## The spinodal surface of a quaternary nitride regular solution

A nitride alloy with three kinds of cation has two independent composition variables, so its composition can fluctuate in any direction of a plane. The homogeneous alloy resists small fluctuations when its Gibbs energy curves upward in all of these directions. We derive the surface in composition–temperature space on which this stability is lost, solve for its temperature in closed form, and find the direction in which the composition first becomes unstable.

### Premises and notation

The three cation species have positive fractions $x$, $y$, $z$, with $x+y+z=1$. The same letters label the species, and $c_i$ stands for the fraction of species $i$. In $\mathrm{Al}_x\mathrm{In}_y\mathrm{Ga}_z\mathrm{N}$ the labels mean Al, In and Ga; in $\mathrm{B}_x\mathrm{Al}_y\mathrm{Ga}_z\mathrm{N}$ they mean B, Al and Ga. Each alloy has its own interaction parameters. Energies are counted per cation site, $k$ is Boltzmann's constant, and $\theta=kT$.

The results hold under four premises.

1. **Lattice.** The crystal keeps one structure at all compositions. It has $N$ equivalent cation sites, each with $\nu$ neighbouring cation sites, and $N$ nitrogen sites. All sites are filled, and mixing takes place on the cation sublattice.
2. **Pair energies.** A pair of neighbouring cations $i$, $j$ contributes an energy $\varepsilon_{ij}=\varepsilon_{ji}$ that is independent of composition and temperature. Apart from the configurational entropy, every other contribution to the Gibbs energy is linear in $x$, $y$, $z$.
3. **Random mixing.** Within a homogeneous region the cations are distributed at random over their sites.
4. **Additivity.** The crystal is closed and held at fixed temperature and pressure. If it divides into macroscopic parts of different composition, its Gibbs energy is the sum of the values that the parts would have separately. The model thus contains no interface energy and no elastic energy of coherency between the parts.

Premises 1 to 3 define the regular solution. Premise 4 fixes what is meant by its stability.

### The Gibbs energy

There are $N\nu/2$ cation pairs. By premise 3, a pair consists of two cations of species $i$ with probability $c_i^2$, and of two different species $i$ and $j$ with probability $2c_ic_j$. The pair energy per site is therefore

$$
e=\frac{\nu}{2}\left(\varepsilon_{xx}x^2+\varepsilon_{yy}y^2+\varepsilon_{zz}z^2+2\varepsilon_{xy}xy+2\varepsilon_{xz}xz+2\varepsilon_{yz}yz\right).
$$

Substituting $x^2=x-xy-xz$, and likewise for $y^2$ and $z^2$, separates a linear part from a mixing part:

$$
e=\frac{\nu}{2}\sum_i\varepsilon_{ii}c_i+h,\qquad
h=W_{xy}\,xy+W_{xz}\,xz+W_{yz}\,yz. \tag{1}
$$

Here $h$ is the enthalpy of mixing per site, and the pair interactions are

$$
W_{ij}=\nu\left[\varepsilon_{ij}-\tfrac12\left(\varepsilon_{ii}+\varepsilon_{jj}\right)\right].
$$

With this sign convention, a positive $W_{ij}$ means that an unlike pair costs more energy than the mean of the two like pairs.

The cations can be arranged in $N!/[(Nx)!\,(Ny)!\,(Nz)!]$ ways. For large $N$, Boltzmann's relation and Stirling's formula give the entropy per site as $-k\sum_i c_i\ln c_i$. The filled nitrogen sublattice has a single arrangement and adds nothing. Collecting all linear terms into coefficients $g_i^0$, the Gibbs energies of the three binary nitrides, we obtain

$$
g=\sum_i g_i^0c_i+\theta\,(x\ln x+y\ln y+z\ln z)+W_{xy}\,xy+W_{xz}\,xz+W_{yz}\,yz. \tag{2}
$$

### The criterion of local stability

Let a crystal of composition $\mathbf c=(x,y,z)$ divide into parts $a$ that hold fractions $f_a$ of the sites and have compositions $\mathbf c+\delta\mathbf c_a$. The three components of each $\delta\mathbf c_a$ sum to zero, because all sites stay filled. Conservation of each species requires $\sum_a f_a\,\delta\mathbf c_a=0$.

Take $x$ and $y$ as independent variables, with $z=1-x-y$, and expand $g$ in each part. The first-order terms cancel by conservation, and premise 4 gives the change per site

$$
\delta g=\sum_a f_a\,g(\mathbf c+\delta\mathbf c_a)-g(\mathbf c)
=\frac12\sum_a f_a\,Q(\delta\mathbf c_a)+\text{third-order terms}.
$$

For a direction $\mathbf u=(u_x,u_y,u_z)$ with $u_z=-u_x-u_y$, the curvature $Q$ is

$$
Q(\mathbf u)=g_{xx}u_x^2+2g_{xy}u_xu_y+g_{yy}u_y^2, \tag{3}
$$

where the subscripts on $g$ denote partial derivatives.

If $Q$ is positive for every nonzero $\mathbf u$, the second-order terms outweigh the remainder for small enough $\delta\mathbf c_a$, and every sufficiently small division raises the Gibbs energy. We call such an alloy *locally stable*; the term refers to small changes of composition and makes no comparison with distant compositions. If $Q(\mathbf u)<0$ for some $\mathbf u$, a division into two equal parts with compositions $\mathbf c\pm\eta\mathbf u$ gives

$$
\delta g=\tfrac12\eta^2Q(\mathbf u)+O(\eta^4),
$$

which is negative for arbitrarily small $\eta$. Such an alloy is *unstable*. The *spinodal* is the boundary of local stability: on it $Q$ is nowhere negative but vanishes along some direction.

Positivity of $Q$ requires $g_{yy}>0$, as the choice $u_x=0$ shows. We may then complete the square:

$$
Q=g_{yy}\left(u_y+\frac{g_{xy}}{g_{yy}}u_x\right)^2+\frac{\Delta}{g_{yy}}\,u_x^2,
\qquad \Delta=g_{xx}g_{yy}-g_{xy}^2.
$$

The two squares can be made to vanish separately. Hence the alloy is locally stable if and only if

$$
g_{yy}>0\quad\text{and}\quad\Delta>0. \tag{4}
$$

These two inequalities imply $g_{xx}>g_{xy}^2/g_{yy}\ge 0$, so $g_{xx}$ is then positive as well.

### The spinodal condition

In differentiating Eq. (2) we use $\partial z/\partial x=\partial z/\partial y=-1$. The constants that arise from $c_i\ln c_i$ cancel in pairs, leaving

$$
\frac{\partial g}{\partial x}=g_x^0-g_z^0+\theta\ln\frac{x}{z}+W_{xy}\,y+W_{xz}(z-x)-W_{yz}\,y,
$$

$$
\frac{\partial g}{\partial y}=g_y^0-g_z^0+\theta\ln\frac{y}{z}+W_{xy}\,x-W_{xz}\,x+W_{yz}(z-y).
$$

A second differentiation removes the $g_i^0$, which therefore have no influence on stability:

$$
\begin{aligned}
g_{xx}&=\theta\left(\frac1x+\frac1z\right)-2W_{xz},\\
g_{yy}&=\theta\left(\frac1y+\frac1z\right)-2W_{yz},\\
g_{xy}&=\frac{\theta}{z}+W_{xy}-W_{xz}-W_{yz}.
\end{aligned} \tag{5}
$$

On the spinodal $Q$ is positive semidefinite and singular. For a form in two variables this means $\Delta=0$ with $g_{xx}\ge0$ and $g_{yy}\ge0$. The spinodal surface is thus given by

$$
\boxed{\left[kT\left(\frac1x+\frac1z\right)-2W_{xz}\right]\left[kT\left(\frac1y+\frac1z\right)-2W_{yz}\right]=\left[\frac{kT}{z}+W_{xy}-W_{xz}-W_{yz}\right]^2} \tag{6}
$$

with neither bracket on the left negative. By Eq. (4), the alloy is locally stable when the left side is larger than the right side and both brackets on the left are positive.

The special role of $z$ in Eq. (6) comes from the choice of variables. Inserting Eq. (5) into Eq. (3) and regrouping with $u_z=-u_x-u_y$ gives a form that treats the three species alike:

$$
Q(\mathbf u)=\theta\sum_i\frac{u_i^2}{c_i}+2\sum_{i<j}W_{ij}\,u_iu_j. \tag{7}
$$

The two brackets on the left of Eq. (6) are $Q(1,0,-1)$ and $Q(0,1,-1)$. Each is the curvature for an exchange of two species at a fixed fraction of the third. The remaining exchange has $Q(1,-1,0)=\theta(1/x+1/y)-2W_{xy}$.

### The spinodal temperature

The determinant $\Delta$ is quadratic in $\theta$. From Eq. (5), the coefficient of $\theta^2$ is

$$
\left(\frac1x+\frac1z\right)\left(\frac1y+\frac1z\right)-\frac1{z^2}=\frac{x+y+z}{xyz}=\frac{1}{xyz}.
$$

The coefficient of $\theta$ is

$$
-2W_{yz}\left(\frac1x+\frac1z\right)-2W_{xz}\left(\frac1y+\frac1z\right)-\frac{2\,(W_{xy}-W_{xz}-W_{yz})}{z}.
$$

The terms $W_{xz}/z$ and $W_{yz}/z$ cancel, and the rest is $-2(W_{yz}/x+W_{xz}/y+W_{xy}/z)=-2h/(xyz)$. The constant term, $4W_{xz}W_{yz}-(W_{xy}-W_{xz}-W_{yz})^2$, expands to

$$
L=2\left(W_{xy}W_{xz}+W_{xy}W_{yz}+W_{xz}W_{yz}\right)-W_{xy}^2-W_{xz}^2-W_{yz}^2. \tag{8}
$$

Together these give

$$
xyz\,\Delta=\theta^2-2h\,\theta+L\,xyz, \tag{9}
$$

whose roots are $\theta_\pm=h\pm\sqrt{h^2-L\,xyz}$.

We must show that the roots are real and decide which is the spinodal. Write the matrix of the second derivatives (5) as $\theta S-M$, with

$$
S=\begin{pmatrix}\dfrac1x+\dfrac1z&\dfrac1z\\ \dfrac1z&\dfrac1y+\dfrac1z\end{pmatrix},\qquad
M=\begin{pmatrix}2W_{xz}&W_{xz}+W_{yz}-W_{xy}\\W_{xz}+W_{yz}-W_{xy}&2W_{yz}\end{pmatrix}.
$$

Both matrices are real and symmetric. The matrix $S$ is positive definite, since its quadratic form is $\sum_i u_i^2/c_i$. By the theorem on the simultaneous diagonalisation of two such forms, there is a real basis in which $S$ is the unit matrix and $M$ is diagonal. The diagonal entries are real, and they are the roots of $\det(\theta S-M)=0$, namely $\theta_\pm$. If $a_\pm$ are the components of $\mathbf u$ in that basis,

$$
Q=(\theta-\theta_+)\,a_+^2+(\theta-\theta_-)\,a_-^2. \tag{10}
$$

Three ranges of temperature follow.

| Range | Sign of $\Delta$ | Curvature | State |
|---|---|---|---|
| $\theta>\theta_+$ | positive | positive in every direction | locally stable |
| $\theta_-<\theta<\theta_+$ | negative | negative in some directions | unstable |
| $\theta<\theta_-$ | positive | negative in every direction | unstable |

The last row shows why the signs of the brackets belong to the criterion. There the left side of Eq. (6) exceeds the right side, but both of its brackets are negative. When the roots differ, $\theta_-$ lies inside the unstable region. The spinodal is the upper root:

$$
\boxed{kT_s=h+\sqrt{h^2-L\,xyz}} \tag{11}
$$

If the right side is not positive, the alloy of that composition is locally stable at every positive temperature.

### Properties of the surface

**A single direction gives a lower bound.** By Eq. (7), the curvature along a chosen direction changes sign at the thermal energy

$$
\theta(\mathbf u)=\frac{-2\sum_{i<j}W_{ij}u_iu_j}{\sum_i u_i^2/c_i}
=\frac{\theta_+a_+^2+\theta_-a_-^2}{a_+^2+a_-^2}\le\theta_+. \tag{12}
$$

The spinodal value $kT_s$ is thus the maximum of $\theta(\mathbf u)$ over all directions. We call the direction that attains it the *soft direction*.

**The edges of the composition triangle.** As $y\to0$, the product $xyz$ vanishes and $h\to W_{xz}x(1-x)$. For $W_{xz}>0$, Eq. (11) becomes

$$
kT_s=2W_{xz}\,x(1-x). \tag{13}
$$

This is the spinodal of the ternary nitride, with its maximum $W_{xz}/2$ at $x=1/2$. The other two edges follow by relabelling.

**The highest point.** Suppose that all three $W_{ij}$ are positive, and let $W_{\max}$ be the largest. Among three numbers that sum to zero, one has the sign opposite to the other two, a zero counting as either sign. After scaling and relabelling, any direction can therefore be written $(1,-p,p-1)$ with $0\le p\le1$. The numerator in Eq. (12) is then

$$
2\left[pW_{xy}+(1-p)W_{xz}-p(1-p)W_{yz}\right]\le2W_{\max}.
$$

By the Cauchy–Schwarz inequality and $\sum_ic_i=1$, the denominator is at least $(\sum_i|u_i|)^2=4$. Hence $kT_s\le W_{\max}/2$: the surface nowhere rises above the highest of its three edges.

**The sign of $L$.** For positive interactions put $w_{ij}=\sqrt{W_{ij}}$. Equation (8) factorises as

$$
L=(w_{xy}+w_{xz}+w_{yz})(-w_{xy}+w_{xz}+w_{yz})(w_{xy}-w_{xz}+w_{yz})(w_{xy}+w_{xz}-w_{yz}).
$$

At most one factor can be negative, so $L>0$ when each $w_{ij}$ is smaller than the sum of the other two. Since $\theta_+\theta_-=L\,xyz$ and $\theta_+\ge h>0$, the lower root then lies at a positive temperature. If one $w_{ij}$ equals the sum of the other two, $L=0$ and Eq. (11) reduces to $kT_s=2h$.

### Adding one species to a ternary host

To find how much of species $x$ a host of species $y$ and $z$ can hold before it becomes unstable, introduce the host ratio $r=y/(y+z)$. Then $y=r(1-x)$ and $z=(1-r)(1-x)$. Choose the two directions

$$
\mathbf e_1=(1,-r,r-1),\qquad \mathbf e_2=(0,1,-1).
$$

The first changes $x$ at fixed $r$, and the second changes $r$ at fixed $x$. Inserting $\mathbf u=\mathbf e_1+s\,\mathbf e_2$ into Eq. (7) gives $Q=Q_{11}+2sQ_{12}+s^2Q_{22}$, with

$$
\begin{aligned}
Q_{11}&=\frac{\theta}{x(1-x)}-2W_{\mathrm{eff}},\qquad W_{\mathrm{eff}}=rW_{xy}+(1-r)W_{xz}-r(1-r)W_{yz},\\
Q_{22}&=\frac{\theta}{(1-x)\,r(1-r)}-2W_{yz},\\
Q_{12}&=W_{xy}-W_{xz}+(2r-1)W_{yz}.
\end{aligned} \tag{14}
$$

The entropy drops out of $Q_{12}$ because its contribution is $\theta[-r/y+(1-r)/z]=0$.

Take $\theta>W_{yz}/2$. Since $(1-x)\,r(1-r)\le1/4$, this makes $Q_{22}$ positive, so the direction $\mathbf e_2$ is stable. The minimum of $Q$ over $s$ lies at $s=-Q_{12}/Q_{22}$ and equals $Q_{11}-Q_{12}^2/Q_{22}$. Setting it to zero gives the spinodal in the form

$$
\frac{\theta}{x(1-x)}=2W_{\mathrm{eff}}+\frac{Q_{12}^2}{Q_{22}}, \tag{15}
$$

and the soft direction is

$$
\mathbf u=(1,\;s-r,\;r-1-s),\qquad s=-\frac{Q_{12}}{Q_{22}}, \tag{16}
$$

evaluated on the spinodal.

If the host ratio were held fixed in every part of the crystal, the last term of Eq. (15) would be absent. For $\theta<W_{\mathrm{eff}}/2$ the limit on the side of small $x$ would then be

$$
x_f=\frac12\left(1-\sqrt{1-\frac{2\theta}{W_{\mathrm{eff}}}}\right). \tag{17}
$$

At $x=x_f$ we have $Q_{11}=0$, so the minimum of $Q$ is $-Q_{12}^2/Q_{22}$. Whenever $Q_{12}\ne0$ the alloy is already unstable there, and the spinodal fraction $x_s$ is smaller than $x_f$. Redistribution of the host cations narrows the range of local stability.

Equation (15) also gives the initial effect of adding species $y$ to the ternary with $r=0$, for which we take $\theta<W_{xz}/2$. At $r=0$, the quantities $Q_{12}$ and $dW_{\mathrm{eff}}/dr$ both equal $D=W_{xy}-W_{xz}-W_{yz}$. The factor $1/Q_{22}$ vanishes there, and its derivative with respect to $r$ is $(1-x)/\theta$. The left side of Eq. (15) has the derivative $-\theta(1-2x)/[x^2(1-x)^2]$ with respect to $x$. Implicit differentiation yields

$$
\left.\frac{dx_s}{dr}\right|_{r=0}=-\frac{x_s^2(1-x_s)^2}{\theta\,(1-2x_s)}\left[2D+\frac{(1-x_s)D^2}{\theta}\right]. \tag{18}
$$

On the branch $x_s<1/2$, the term $2D$ alone would make the limit rise for any negative $D$. The second term, which comes from the redistribution of the host, reverses this trend when $D<-2\theta/(1-x_s)$.

### Numerical illustration: a model BAlGaN alloy

Let $x$, $y$ and $z$ be the fractions of boron, aluminium and gallium. We assume the pair interactions $W_{xy}$ = 1.0 eV for B–Al, $W_{xz}$ = 1.5 eV for B–Ga and $W_{yz}$ = 0.06 eV for Al–Ga. All results below belong to this model and its assumed parameters.

Take $x$ = 0.04, $y$ = 0.48 and $z$ = 0.48 at $T$ = 1300 K, where $kT$ = 0.112 eV. Equation (5) gives $g_{xx}$ = 0.0340 eV, $g_{yy}$ = 0.347 eV and $g_{xy}$ = −0.327 eV. Both brackets on the left of Eq. (6) are positive. Their product, 0.0118 eV², is nevertheless smaller than the right side, 0.107 eV², so the alloy is unstable.

Equations (1) and (8) give $h$ = 0.0618 eV and $L$ = 0.0464 eV². By Eq. (11) the spinodal temperature is $T_s$ = 1394 K. The lower root corresponds to 41 K, so the chosen temperature lies between the two roots. Equation (12) gives the temperature below which each of the following directions is unstable.

| Direction | Temperature (K) |
|---|---|
| Al–Ga exchange, $(0,1,-1)$ | 334 |
| B–Al exchange, $(1,-1,0)$ | 857 |
| Boron against the host at fixed Al:Ga ratio, $\mathbf e_1$ | 1101 |
| B–Ga exchange, $(1,0,-1)$ | 1285 |
| Soft direction | 1394 |

At 1300 K the alloy is stable against each of the three pair exchanges and against separation at a fixed Al:Ga ratio, yet unstable along the soft direction. From Eq. (16) at $T_s$, that direction has $u_x=1$, $u_y$ = 0.815 and $u_z$ = −1.81. A part of the crystal that gains boron also gains aluminium, and it loses gallium.

Finally we find the boron limit at 1300 K as a function of the host ratio $r$. At fixed $r$, the right side of Eq. (9) is a polynomial in $x$ of degree at most three. For each $r$ in the next table it is positive at $x=0$ and $x=1$ and negative at $x=1/2$, so it has one root in each half of the interval. The smaller root is $x_s$, and $x_f$ follows from Eq. (17).

| Host ratio $r$ | Spinodal limit $x_s$ (%) | Fixed-ratio limit $x_f$ (%) |
|---|---|---|
| 0 (BGaN) | 3.89 | 3.89 |
| 1/4 | 3.53 | 4.29 |
| 1/2 | 3.64 | 4.76 |
| 3/4 | 4.40 | 5.31 |
| 1 (BAlN) | 5.96 | 5.96 |

The two limits coincide on the ternary edges, and $x_s<x_f$ in the three quaternary rows. The fixed-ratio limit rises from row to row, whereas the spinodal limit first falls. This agrees with Eq. (18): $D$ = −0.560 eV lies below the threshold $-2\theta/(1-x_s)$ = −0.233 eV, and the initial slope $dx_s/dr$ is −0.0212. At $r=1/4$ and $r=1/2$ the model quaternary becomes unstable at a smaller boron fraction than either of the ternaries BGaN and BAlN.

The host ratio $r$ runs in the figure from BGaN ($r=0$) to BAlN ($r=1$), and both boron limits are plotted at $T$ = 1300 K with the assumed pair interactions. The fixed-ratio limit $x_f$ rises throughout, whereas the spinodal limit $x_s$ passes through a minimum and regains its BGaN value of 3.89% only at $r$ = 0.61. Between the two curves the alloy resists separation at a fixed Al:Ga ratio but is unstable once the host cations redistribute.

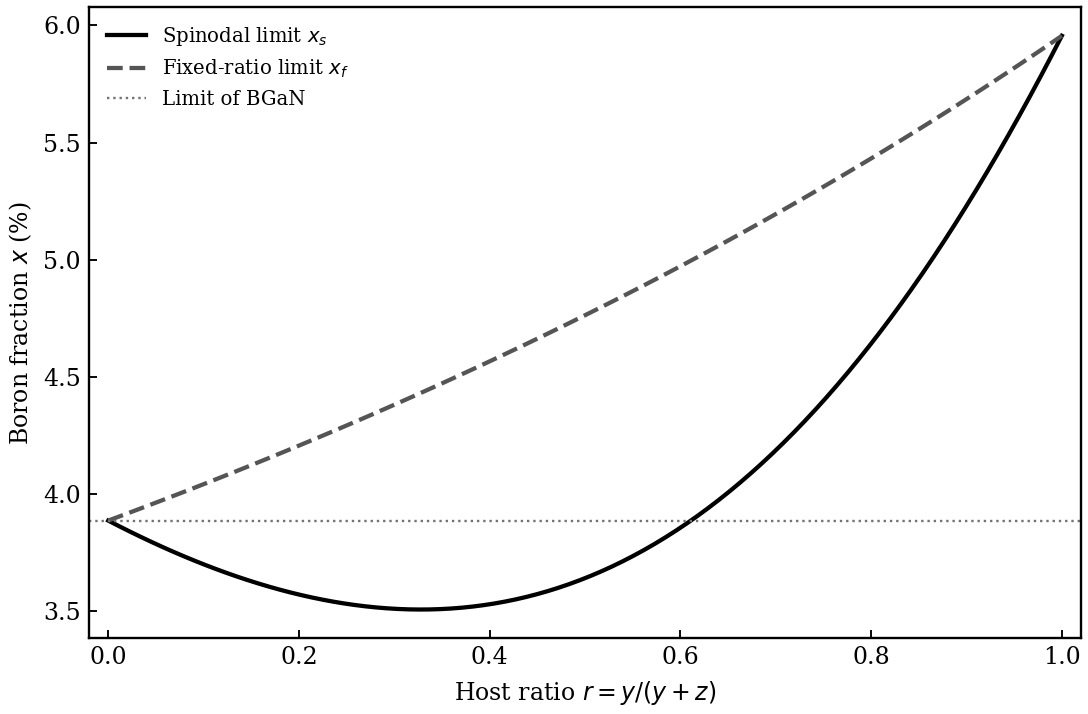

